Dear Ingrid,

In a doped semiconductor, a mobile donor ion M⁺ and a fixed acceptor ion A⁻ can bind into a neutral pair, and the pair can break up again:

$$\mathrm{M^+ + A^- \rightleftharpoons MA}.$$

This is a second-order reaction opposed by a first-order one. Its rate equation has a closed solution, which I derive below and then use in both directions: from rate constants to a pairing curve, and from readings back to rate constants.

## The problem

The sample is a model semiconductor layer, uniform in composition and held at a fixed temperature. At time $t=0$ it contains

- mobile donors at density $a_0$ = 4 × 10¹⁵ cm$^{-3}$,
- acceptors at density $b_0$ = 6 × 10¹⁵ cm$^{-3}$,
- no pairs.

All unpaired donors and acceptors are ionised. Nothing enters or leaves the layer, and pairing is the only reaction. The pair density is $x(t)$. Pairs form at the rate $k_f[\mathrm{M^+}][\mathrm{A^-}]$ per volume and break up at the rate $k_r x$ per volume, with both constants independent of $x$. I define $K=k_f/k_r$, so that $K$ has the dimension of a volume.

**First anneal.** The assumed model parameters are $k_f$ = 3 × 10⁻²⁰ cm$^3$ s$^{-1}$ and $K$ = 10⁻¹⁵ cm$^3$.

(a) Find the final densities of pairs, free donors and free acceptors.

(b) Find the relaxation rate, and the times at which the pair density reaches 1/2 and 9/10 of its final value.

(c) Tabulate $x$ at 1800 s, 3600 s, 7200 s and 14400 s, and compare it with a single exponential that has the same final value and the same relaxation rate.

**Second anneal.** A fresh layer with the same $a_0$ and $b_0$, again without pairs, is held at another temperature, where $k_f$ and $K$ are unknown. The readings, made up for this exercise, are a pair density of 10¹⁵ cm$^{-3}$ after 600 s and a final pair density of 2 × 10¹⁵ cm$^{-3}$.

(d) Find $k_f$, $k_r$ and $K$, and predict the pair density after 1800 s.

(e) Find the $k_f$ that the reading at 600 s would give if break-up were ignored.

(f) Suppose that the final density had been read as 1.9 × 10¹⁵ cm$^{-3}$, because the anneal was stopped too early. Find the change in $k_f$ and $k_r$.

## The formula

Each pair uses up one donor and one acceptor, so $[\mathrm{M^+}]=a_0-x$ and $[\mathrm{A^-}]=b_0-x$. The rate equation is

$$\frac{dx}{dt}=k_f(a_0-x)(b_0-x)-k_r x .$$

Taking out $k_f$ and using $k_r/k_f=1/K$ leaves a quadratic in $x$:

$$\frac{dx}{dt}=k_f\left[x^2-\left(a_0+b_0+\frac1K\right)x+a_0b_0\right]=k_f(x_1-x)(x_2-x).$$

Here $x_1$ and $x_2$ are the roots of the bracket, with $x_1<x_2$. Their sum and product are

$$x_1+x_2=a_0+b_0+\frac1K,\qquad x_1x_2=a_0b_0 .$$

The discriminant can be written as

$$\left(a_0+b_0+\frac1K\right)^2-4a_0b_0=(a_0-b_0)^2+\frac{2(a_0+b_0)}{K}+\frac1{K^2}.$$

It is positive for any finite positive $K$, so the roots are real and distinct, even when $a_0=b_0$. Since their sum and product are positive, both roots are positive.

To see which root is the final state, set $x$ equal to the smaller of $a_0$ and $b_0$. The product $(a_0-x)(b_0-x)$ then vanishes and the bracket equals $-x/K$, which is negative. That value of $x$ therefore lies between the roots. The smaller root leaves positive densities of both free ions, while the larger root would make at least one of them negative. Starting from $x=0$, the pair density rises towards $x_1$, which is the equilibrium pair density.

Now separate the variables. Partial fractions give

$$\frac{1}{(x_1-x)(x_2-x)}=\frac{1}{x_2-x_1}\left[\frac{1}{x_1-x}-\frac{1}{x_2-x}\right].$$

Integrating from $0$ to $x$ on the left side of the separated equation, and from $0$ to $t$ on the right, gives

$$\boxed{\;\ln\frac{x_1(x_2-x)}{x_2(x_1-x)}=\lambda t,\qquad \lambda=k_f(x_2-x_1)\;}$$

The argument of the logarithm is a ratio of products of two densities and has no unit. The product $k_f(x_2-x_1)$ has the unit cm$^3$ s$^{-1}$ × cm$^{-3}$ = s$^{-1}$, as a rate should.

The rate $\lambda$ has a second form. Subtracting $2x_1$ from the sum of the roots gives

$$x_2-x_1=(a_0-x_1)+(b_0-x_1)+\frac1K .$$

Multiplication by $k_f$ turns this into

$$\lambda=k_f\left([\mathrm{M^+}]_{eq}+[\mathrm{A^-}]_{eq}\right)+k_r .$$

This is also the rate at which a small departure from equilibrium decays. With $\delta=x_1-x$, the rate equation reads $d\delta/dt=-k_f\,\delta\,(x_2-x_1+\delta)$, and dropping $\delta^2$ leaves $d\delta/dt=-\lambda\delta$. The full solution, with no restriction to small departures, thus contains the same $\lambda$.

Solving the boxed equation for $x$ gives

$$x(t)=\frac{x_1x_2\left(1-e^{-\lambda t}\right)}{x_2-x_1e^{-\lambda t}} .$$

## First anneal

**(a) Final densities.** The sum of the roots is

$x_1+x_2$ = 4 × 10¹⁵ cm$^{-3}$ + 6 × 10¹⁵ cm$^{-3}$ + 1.00 × 10¹⁵ cm$^{-3}$ = 1.10 × 10¹⁶ cm$^{-3}$.

Their product is

$x_1x_2$ = (4 × 10¹⁵ cm$^{-3}$)(6 × 10¹⁵ cm$^{-3}$) = 2.40 × 10³¹ cm$^{-6}$.

The square root of the discriminant is the difference of the roots:

$x_2-x_1$ = 5.00 × 10¹⁵ cm$^{-3}$.

Half the difference and half the sum of these two densities give

- $x_1$ = 3.00 × 10¹⁵ cm$^{-3}$,
- $x_2$ = 8.00 × 10¹⁵ cm$^{-3}$.

The final pair density is $x_1$. The free donors left over are $a_0-x_1$ = 1.00 × 10¹⁵ cm$^{-3}$, and the free acceptors are $b_0-x_1$ = 3.00 × 10¹⁵ cm$^{-3}$. As a check, the mass-action ratio is

$$\frac{x_1}{(a_0-x_1)(b_0-x_1)},$$

which comes to 1.00 × 10⁻¹⁵ cm$^3$, the value of $K$ that was put in.

One consequence concerns your choice of probe. Let $p$ and $n$ be the hole and electron densities. If the layer is neutral and holds no other charges, then $p+[\mathrm{M^+}]=n+[\mathrm{A^-}]$, so

$$p-n=(b_0-x)-(a_0-x)=b_0-a_0 .$$

The net carrier density stays at 2.00 × 10¹⁵ cm$^{-3}$ throughout the anneal. It carries no information about $x$, so the readings have to come from a quantity that distinguishes pairs from free ions.

**(b) Relaxation rate and times.** The difference of the roots gives

$\lambda$ = (3 × 10⁻²⁰ cm$^3$ s$^{-1}$)(5.00 × 10¹⁵ cm$^{-3}$) = 1.50 × 10⁻⁴ s$^{-1}$.

The second form needs $k_r=k_f/K$ = 3.00 × 10⁻⁵ s$^{-1}$. The forward part is $k_f([\mathrm{M^+}]_{eq}+[\mathrm{A^-}]_{eq})$ = 1.20 × 10⁻⁴ s$^{-1}$, and the two add up to 1.50 × 10⁻⁴ s$^{-1}$, as they must.

The relaxation time is $1/\lambda$ = 6670 s, whereas the mean lifetime of a pair is $1/k_r$ = 3.33 × 10⁴ s. The relaxation time is the shorter of the two because $\lambda$ contains $k_r$ plus a positive forward term.

For a fraction $f$ of the final density, put $x=fx_1$ into the boxed equation:

$$t_f=\frac1\lambda\ln\frac{x_2-fx_1}{x_2(1-f)} .$$

- For $f=1/2$ the logarithm is 0.486, and $t_{1/2}$ = 3240 s.
- For $f=9/10$ the logarithm is 1.89, and $t_{9/10}$ = 1.26 × 10⁴ s.

**(c) The pairing curve.** The single exponential for comparison is $x_{se}=x_1(1-e^{-\lambda t})$. The last column of the table is explained below it.

| $t$ / s | $\lambda t$ | $x$ / cm$^{-3}$ | $x_{se}$ / cm$^{-3}$ | $k_f(x_2-x)$ / s$^{-1}$ |
|---|---|---|---|---|
| 1800 | 0.270 | 9.95 × 10¹⁴ | 7.10 × 10¹⁴ | 2.10 × 10⁻⁴ |
| 3600 | 0.540 | 1.60 × 10¹⁵ | 1.25 × 10¹⁵ | 1.92 × 10⁻⁴ |
| 7200 | 1.08 | 2.27 × 10¹⁵ | 1.98 × 10¹⁵ | 1.72 × 10⁻⁴ |
| 14400 | 2.16 | 2.77 × 10¹⁵ | 2.65 × 10¹⁵ | 1.57 × 10⁻⁴ |

The true curve runs ahead of the single exponential at every finite time $t>0$, because

$$\frac{x}{x_{se}}=\frac{x_2}{x_2-x_1e^{-\lambda t}}>1 .$$

The reason shows in the slope of the usual semilogarithmic plot. Dividing the rate equation by $x_1-x$ gives

$$-\frac{d}{dt}\ln\left(1-\frac{x}{x_1}\right)=k_f(x_2-x).$$

This apparent rate is the last column of the table. It starts at $k_fx_2$ = 2.40 × 10⁻⁴ s$^{-1}$ and falls towards $\lambda$ = 1.50 × 10⁻⁴ s$^{-1}$ as $x$ approaches $x_1$. A straight line laid through your early points on that plot would therefore overestimate $\lambda$. Plot the boxed logarithm against $t$ instead: it gives a straight line through the origin from the first reading on, with slope $\lambda$.

The pair density in the first anneal is plotted below against time, from the full solution and from the single exponential, with $a_0$ = 4 × 10¹⁵ cm$^{-3}$, $b_0$ = 6 × 10¹⁵ cm$^{-3}$, $k_f$ = 3 × 10⁻²⁰ cm$^3$ s$^{-1}$ and $K$ = 10⁻¹⁵ cm$^3$ held fixed. The gap between the two curves opens early and then closes as both approach $x_1$.

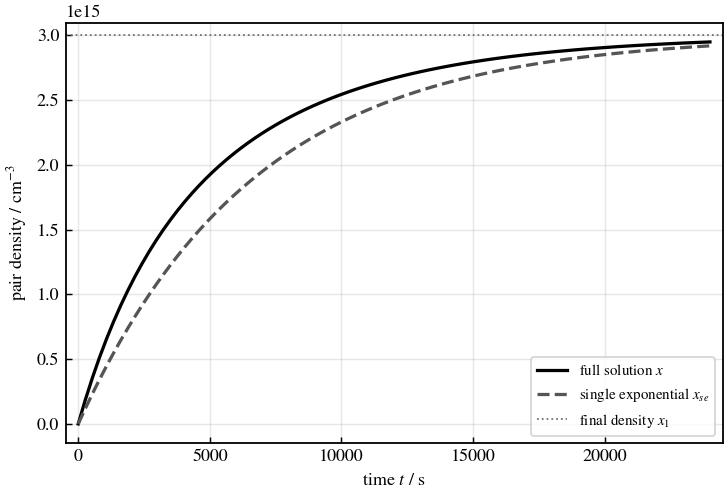

## Second anneal

**(d) Rate constants from two readings.** The final pair density is $x_1$ = 2 × 10¹⁵ cm$^{-3}$. The product of the roots does not contain $K$, so the other root follows at once:

$x_2=a_0b_0/x_1$ = 2.40 × 10³¹ cm$^{-6}$ / (2 × 10¹⁵ cm$^{-3}$) = 1.20 × 10¹⁶ cm$^{-3}$.

With the reading $x$ = 10¹⁵ cm$^{-3}$, the argument of the boxed logarithm is 1.83, and its logarithm is 0.606. Dividing by the time gives

$\lambda$ = 0.606 / (600 s) = 0.00101 s$^{-1}$.

The forward constant is

$k_f=\lambda/(x_2-x_1)$ = (0.00101 s$^{-1}$) / (1.00 × 10¹⁶ cm$^{-3}$) = 1.01 × 10⁻¹⁹ cm$^3$ s$^{-1}$.

At equilibrium the forward and backward rates are equal, so

$$\frac1K=\frac{(a_0-x_1)(b_0-x_1)}{x_1} .$$

This is 4.00 × 10¹⁵ cm$^{-3}$, hence $K$ = 2.50 × 10⁻¹⁶ cm$^3$. The backward constant is $k_r=k_f/K$ = 4.04 × 10⁻⁴ s$^{-1}$.

The explicit solution with these values predicts a pair density of 1.72 × 10¹⁵ cm$^{-3}$ after 1800 s. A reading there tests the model, since two readings have fixed two constants and a third has nothing left to adjust.

**(e) Break-up ignored.** With $k_r=0$ the rate equation is $dx/dt=k_f(a_0-x)(b_0-x)$. The same integration applies, with $a_0$ and $b_0$ in place of $x_1$ and $x_2$. For $a_0\neq b_0$ it gives an apparent constant

$$k_f'=\frac{1}{(b_0-a_0)\,t}\ln\frac{a_0(b_0-x)}{b_0(a_0-x)} .$$

For the reading at 600 s this is 8.78 × 10⁻²⁰ cm$^3$ s$^{-1}$, which is 13 percent below the value in (d).

The sign of this error can be read from the integrals. For a given reading $x$ at time $t$,

$$k_f t=\int_0^x\frac{dy}{(a_0-y)(b_0-y)-y/K},\qquad k_f't=\int_0^x\frac{dy}{(a_0-y)(b_0-y)} .$$

For $0<y\le x<x_1$ the first denominator is positive and smaller than the second, so the first integral is the larger. Ignoring break-up thus lowers the inferred forward constant for any reading between zero and $x_1$.

**(f) A final density read too early.** Repeat the steps of (d) with $x_1$ = 1.9 × 10¹⁵ cm$^{-3}$:

- $x_2=a_0b_0/x_1$ = 1.26 × 10¹⁶ cm$^{-3}$,
- $k_f$ = 1.03 × 10⁻¹⁹ cm$^3$ s$^{-1}$, higher than in (d) by 2.2 percent,
- $1/K$ = 4.53 × 10¹⁵ cm$^{-3}$,
- $k_r$ = 4.68 × 10⁻⁴ s$^{-1}$, higher than in (d) by 16 percent.

The direction of both shifts follows from the formulas. The expression for $1/K$ can be written as $a_0b_0/x_1-(a_0+b_0)+x_1$. Its derivative with respect to $x_1$ is $1-a_0b_0/x_1^2$, which is negative because $x_1$ is smaller than both $a_0$ and $b_0$. A final density that is read too low therefore gives too large a $1/K$. That makes the denominator in the integral for $k_ft$ smaller and the inferred $k_f$ larger. The backward constant is the product of $k_f$ and $1/K$, so it takes up both errors.

For your schedule, this means that the end of the anneal deserves the longest wait: here an error of 5.0 percent in the final density becomes a larger relative error in $k_r$, but a smaller one in $k_f$.

Yours,
Henrik